# How much of a plasma-doping pulse arrives below full energy?

A flat, conducting silicon wafer sits in a nitrogen plasma and is pulsed to the potential $-V(t)$, with $V\ge 0$. The voltage climbs linearly and then holds:

$$V(t)=V_0\,\frac{t}{t_r}\quad(0\le t\le t_r),\qquad V(t)=V_0\quad(t_r\le t\le t_r+t_p).$$

At $t_r+t_p$ the pulse is cut off at once, and counting stops. Ions that reach the wafer during the rise carry less than the full energy $eV_0$. The aim is to find their share of the dose and how their energies are spread.

**Premises used throughout**

- The geometry is planar. The undisturbed plasma has uniform ion density $n$, and its ions are singly charged, of mass $M$, and at rest.
- A sheath free of electrons and collisions reaches from the wafer to an edge at distance $s(t)$, with $s(0)=0$.
- At each instant the sheath carries the steady space-charge-limited current for the present $V$ and $s$. This is the meaning of a *slow* rise.
- Ions enter the sheath because its edge moves outward and uncovers them. Their drift towards the edge (the Bohm drift) is set to zero.
- The transit time is set to zero, so an ion uncovered at time $t$ lands at time $t$ with energy $E=eV(t)$.

The *uncovered dose* is the number of ions per wafer area passed by the edge, $D(t)=n\,s(t)$. Here $e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. Cover each solution until you have written down a prediction.

## Problem 1. What current can the sheath carry?

Let $x$ be the distance from the sheath edge towards the wafer, and let $U(x)$ be the potential drop from the edge to $x$. At the edge $U=0$ and $U'=0$, and at the wafer $U(s)=V$. Find the current density $J$.

**Predict first.** If the sheath becomes twice as wide at fixed voltage, does the current fall by a factor of two or of four?

### Solution

An ion starting from rest has speed $v=\sqrt{2eU/M}$ at $x$. In a steady state the charge density is $J/v$, so Poisson's equation reads

$$U''=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2eU}} .$$

Try a power law, $U=V(x/s)^{p}$. The left side varies as $x^{p-2}$ and the right side as $x^{-p/2}$. Equal exponents require $p=4/3$, which also satisfies both edge conditions. Then

$$U''=\frac{4}{9}\,\frac{V}{s^2}\left(\frac{s}{x}\right)^{2/3},\qquad
\frac{J}{\varepsilon_0 v}=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2eV}}\left(\frac{s}{x}\right)^{2/3}.$$

Equating the two gives the Child–Langmuir law,

$$J=\frac{4}{9}\,\varepsilon_0\sqrt{\frac{2e}{M}}\;\frac{V^{3/2}}{s^2}.$$

The current falls by a factor of four when the width doubles.

**Next step.** This current must be fed by ions. Where do they come from if the plasma ions are at rest?

## Problem 2. How does the sheath edge move?

Turn the current law into an equation for $s(t)$, and integrate it for an arbitrary slow voltage $V(t)$.

**Predict first.** Each newly uncovered ion makes the sheath wider. Does that speed up or slow down the uncovering of the next one at fixed voltage?

### Solution

In a time $dt$ the edge advances by $ds$ and uncovers $n\,ds$ ions per area. With no drift and no transit delay, these ions supply the whole current:

$$e\,n\,\frac{ds}{dt}=J .$$

Define the full-voltage impact speed $v_0$ and a constant $B$ by

$$v_0=\sqrt{\frac{2eV_0}{M}},\qquad B=\frac{4\,\varepsilon_0V_0v_0}{9\,e\,n}.$$

Inserting the Child–Langmuir law gives

$$s^2\,\frac{ds}{dt}=B\left(\frac{V}{V_0}\right)^{3/2}.$$

At fixed voltage $ds/dt$ is proportional to $1/s^2$, so the uncovering slows down. The left side is one third of $d(s^3)/dt$. With $s(0)=0$,

$$s^3(t)=3B\int_0^t\left(\frac{V(t')}{V_0}\right)^{3/2}dt' .$$

The pulse shape enters through a single integral, and the dose $ns$ follows its cube root.

**Next step.** Put the ramp into this integral. Which power of time will $s$ follow?

## Problem 3. How far does the edge get during the rise?

Find $s(t)$ for $0\le t\le t_r$ and the width $s_r$ at the end of the rise.

**Predict first.** Is half of the rise dose uncovered before or after the middle of the rise?

### Solution

The integral of the ramp is

$$\int_0^t\left(\frac{t'}{t_r}\right)^{3/2}dt'=\frac{2}{5}\,t_r\left(\frac{t}{t_r}\right)^{5/2}.$$

Therefore

$$s^3(t)=\frac{6}{5}\,B\,t_r\left(\frac{t}{t_r}\right)^{5/2},\qquad s_r^3=\frac{6}{5}\,B\,t_r,$$

and the ratio of the two is

$$\frac{s(t)}{s_r}=\left(\frac{t}{t_r}\right)^{5/6}.$$

At the middle of the rise this ratio is $(1/2)^{5/6}$, or 0.561. More than half of the rise dose has been uncovered by then. Two effects compete: the growing voltage raises the current, while the growing width lowers it. The exponent lies below one, so the edge speed decreases during the ramp, as $t^{-1/6}$.

**Next step.** The integral over the rise equals $2t_r/5$. What length of plateau would give the same $s^3$?

## Problem 4. What share of the dose arrives during the rise?

Continue the motion through the plateau. Find the share $F$ of the total uncovered dose that arrives during the rise.

**Predict first.** A tempting guess is the share of time, $t_r/(t_r+t_p)$. Is the true share larger or smaller?

### Solution

On the plateau the integrand equals one. The integral over the whole pulse is $2t_r/5+t_p$, so the final width $s_f$ obeys

$$s_f^3=3B\left(t_p+\frac{2}{5}\,t_r\right).$$

For the sheath width, the ramp counts as a plateau of length $2t_r/5$. The dose is proportional to $s$, so

$$F=\frac{s_r}{s_f}=\left[\frac{2t_r/5}{t_p+2t_r/5}\right]^{1/3}
=\left[1+\frac{5\,t_p}{2\,t_r}\right]^{-1/3}.$$

The constant $B$ has cancelled. Within the premises, $F$ depends on neither the density, the ion mass nor the voltage.

To compare with the share of time, set $r=t_p/t_r>0$. Then

$$(1+r)^3=1+3r+3r^2+r^3>1+\frac{5}{2}\,r .$$

Taking the power $-1/3$ reverses the inequality, so $F>1/(1+r)$. The rise claims more than its share of time. It comes first, when the sheath is thin and its edge moves fastest.

Two limits check the formula. With no plateau, $F=1$. For $t_p\gg t_r$, $F$ approaches $(2t_r/5t_p)^{1/3}$, so an eightfold longer plateau halves the share.

**Next step.** An ion's energy is a clock reading here: $E=eV_0\,t/t_r$. How does that turn $s(t)$ into an energy distribution?

## Problem 5. How are the energies of the rise ions distributed?

Find the fraction $G(E)$ of the rise dose with ion energy below $E$, for $0\le E\le eV_0$. Then find the mean ion energy in the rise and over the whole pulse.

**Predict first.** Equal doses in equal time intervals would give a mean of half the full energy. Does the slowing edge move the mean up or down?

### Solution

The voltage grows steadily during the rise, so ions with energy below $E$ are those uncovered before $t=t_rE/(eV_0)$. From Problem 3,

$$G(E)=\frac{s(t)}{s_r}=\left(\frac{E}{eV_0}\right)^{5/6}.$$

With $\epsilon=E/(eV_0)$ the probability density is

$$g(\epsilon)=\frac{dG}{d\epsilon}=\frac{5}{6}\,\epsilon^{-1/6},$$

and the mean in the rise is

$$\langle\epsilon\rangle_r=\int_0^1\epsilon\,g(\epsilon)\,d\epsilon
=\frac{5}{6}\cdot\frac{6}{11}=\frac{5}{11}.$$

This is below one half, so the mean moves down.

For the *whole* dose, the fraction below an energy $E<eV_0$ is the product $F\,G(E)$. The remaining fraction $1-F$ arrives on the plateau with energy $eV_0$. The mean over the pulse is

$$\langle E\rangle=eV_0\left[\frac{5}{11}F+(1-F)\right]=eV_0\left[1-\frac{6}{11}F\right].$$

**Next step.** Both results rest on dropping the transit time and the drift. Which of these premises comes under strain when the rise is short, and which when the plateau is long?

## Problem 6. What do the dropped effects demand of the pulse?

(a) Compare the ion transit time with the elapsed time during the rise. (b) Compare the Bohm speed $u_B=\sqrt{k_BT_e/M}$, where $T_e$ is the electron temperature, with the speed of the sheath edge.

**Predict first.** Will a higher voltage shorten the transit time at a given moment of the ramp? It makes the ions faster, but it also makes the sheath wider.

### Solution

**(a) Transit.** Freeze the sheath at time $t$ and let $v_w=v_0\sqrt{t/t_r}$ be the impact speed at that moment. From Problem 1 the speed inside the sheath is $v_w(x/s)^{2/3}$, so the transit time is

$$\tau=\int_0^s\frac{dx}{v_w}\left(\frac{s}{x}\right)^{2/3}=\frac{3s}{v_w}.$$

Introduce the ion plasma frequency $\omega_p=\sqrt{ne^2/(\varepsilon_0M)}$. The definitions of $B$ and $v_0$ give $B/v_0^3=2/(9\omega_p^2)$. With $s^3$ from Problem 3,

$$\frac{s^3}{v_w^3}=\frac{6}{5}\,\frac{B\,t}{v_0^3}=\frac{4\,t}{15\,\omega_p^2},
\qquad
\frac{\tau}{t}=\left(\frac{36}{5}\right)^{1/3}(\omega_pt)^{-2/3}.$$

The voltage has dropped out: the wider sheath cancels the gain in speed.

On a linear ramp the voltage changes by the fraction $\tau/t$ during one such transit. The premise therefore requires $\tau/t\ll1$. It fails early in every ramp, because $\tau=t$ at

$$t_*=\frac{6}{\sqrt5\,\omega_p}.$$

The law for $G(E)$ thus lacks support at energies up to about $E_*=eV_0\,t_*/t_r$. A slow rise is one with $t_r\gg t_*$.

**(b) Drift.** Ions that drift into the sheath at speed $u_B$ change the balance of Problem 2 to $J=en(ds/dt+u_B)$. Dropping the drift requires $u_B\ll ds/dt$. The edge slows down through both the rise and the plateau, so the test is hardest at the end of the pulse. There $ds/dt=B/s_f^2$, and $B=s_f^3/[3(t_p+2t_r/5)]$ from Problem 4. The ratio to keep small is

$$\delta=\frac{u_B}{ds/dt}=\frac{3u_B\,(t_p+2t_r/5)}{s_f}.$$

Since $s_f$ grows as the cube root of $t_p+2t_r/5$, $\delta$ grows as its power $2/3$. A short rise strains the transit premise, and a long plateau strains the drift premise.

**Next step.** You now have the shares and a test for each dropped effect. Before using numbers, guess whether a plateau twice as long as the rise brings the low-energy share below one half.

## Problem 7. A nitrogen pulse on a silicon wafer

The pulse has $V_0=$ 20 kV and $t_r=$ 5 µs. Assume a plateau of 10 µs. Assume also that the plasma contains N$_2^+$ as its single ion species, with mass 28 amu, density 10¹⁵ m$^{-3}$ and $k_BT_e=$ 2 eV.

(a) Find the rise share and the part of the dose below half the full energy. (b) Find the mean energies and the dose per pulse. (c) Test the premises. (d) Find two ways to bring the rise share down to 0.4.

**Predict first.** For part (d), would you stretch the plateau or shorten the rise? What does each choice cost?

### Solution

**(a) Shares.** Here $t_p/t_r=2$, so

$$F=(1+5)^{-1/3}=6^{-1/3},$$

which is 0.550. More than half of the uncovered dose arrives during the rise, although the rise takes one third of the pulse time.

The comparison of dose share with time share from Problem 4 is plotted here against $t_p/t_r$, the only parameter on which either share depends. Both start at 1 without a plateau and fall as it lengthens, but the share of dose falls more slowly and stays above the share of time. The vertical line marks the present pulse, with $t_p/t_r=2$.

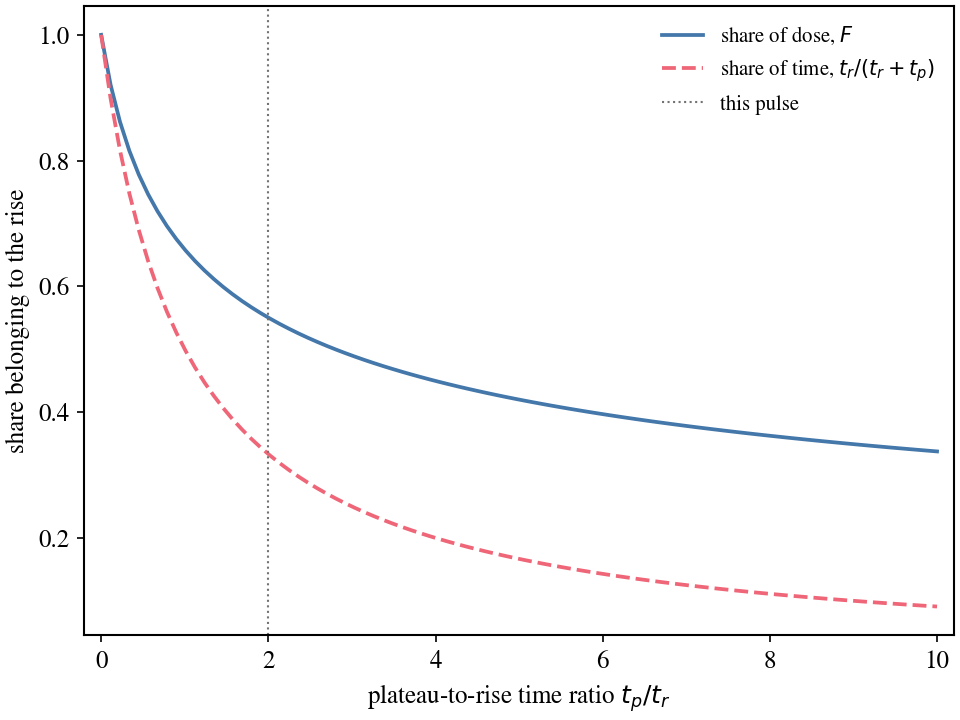

Within the rise dose, the fraction below $eV_0/2$ is 0.561. The corresponding part of the whole dose is the product, 0.309.

**(b) Energies and dose.** The mean ion energy is 9.09 keV in the rise and 14.0 keV over the whole pulse. The two atoms of an N$_2^+$ ion have equal masses and a common velocity, so each carries half of the ion's kinetic energy. If the molecule splits on impact without a further exchange of energy, the full energy per atom is 10 keV. The fractions in (a) remain the same when energies are measured against this value.

The sheath edge reaches 10.3 cm at the end of the rise and 18.7 cm at the end of the pulse. The uncovered dose is $ns_f$, or 1.87 × 10¹⁰ ions per cm², each bringing two nitrogen atoms.

**(c) Premises.** At the end of the rise $\tau/t_r=$ 0.167. The two times $\tau$ and $t$ are equal at an ion energy $E_*$ of 1.36 keV, so the low end of the energy law has no support below about this value. For the drift, $\delta=$ 0.505 at the end of the pulse.

Both ratios exceed one tenth. For the assumed plasma, zero transit time and zero drift are therefore imposed simplifications. The shares in (a) belong to the idealised pulse, and a calculation for this plasma would have to restore both effects.

**(d) Changing the pulse.** Solving the result of Problem 4 for the time ratio gives

$$\frac{t_p}{t_r}=\frac{2}{5}\left(F^{-3}-1\right).$$

For the target share this ratio is 5.85. There are two routes to it:

| Route | New time | Dropped effect that grows | Old ratio | New ratio |
|---|---|---|---|---|
| Longer plateau, same rise | $t_p=$ 29.2 µs | drift, $\delta$ | 0.505 | 0.955 |
| Shorter rise, same plateau | $t_r=$ 1.71 µs | transit, $\tau/t_r$ | 0.167 | 0.341 |

Both routes give the same $F$ in the idealised model, because $F$ depends on the ratio $t_p/t_r$ alone. They differ in which premise they strain: the longer plateau gives drifting ions more weight, and the shorter rise gives the transit delay more weight.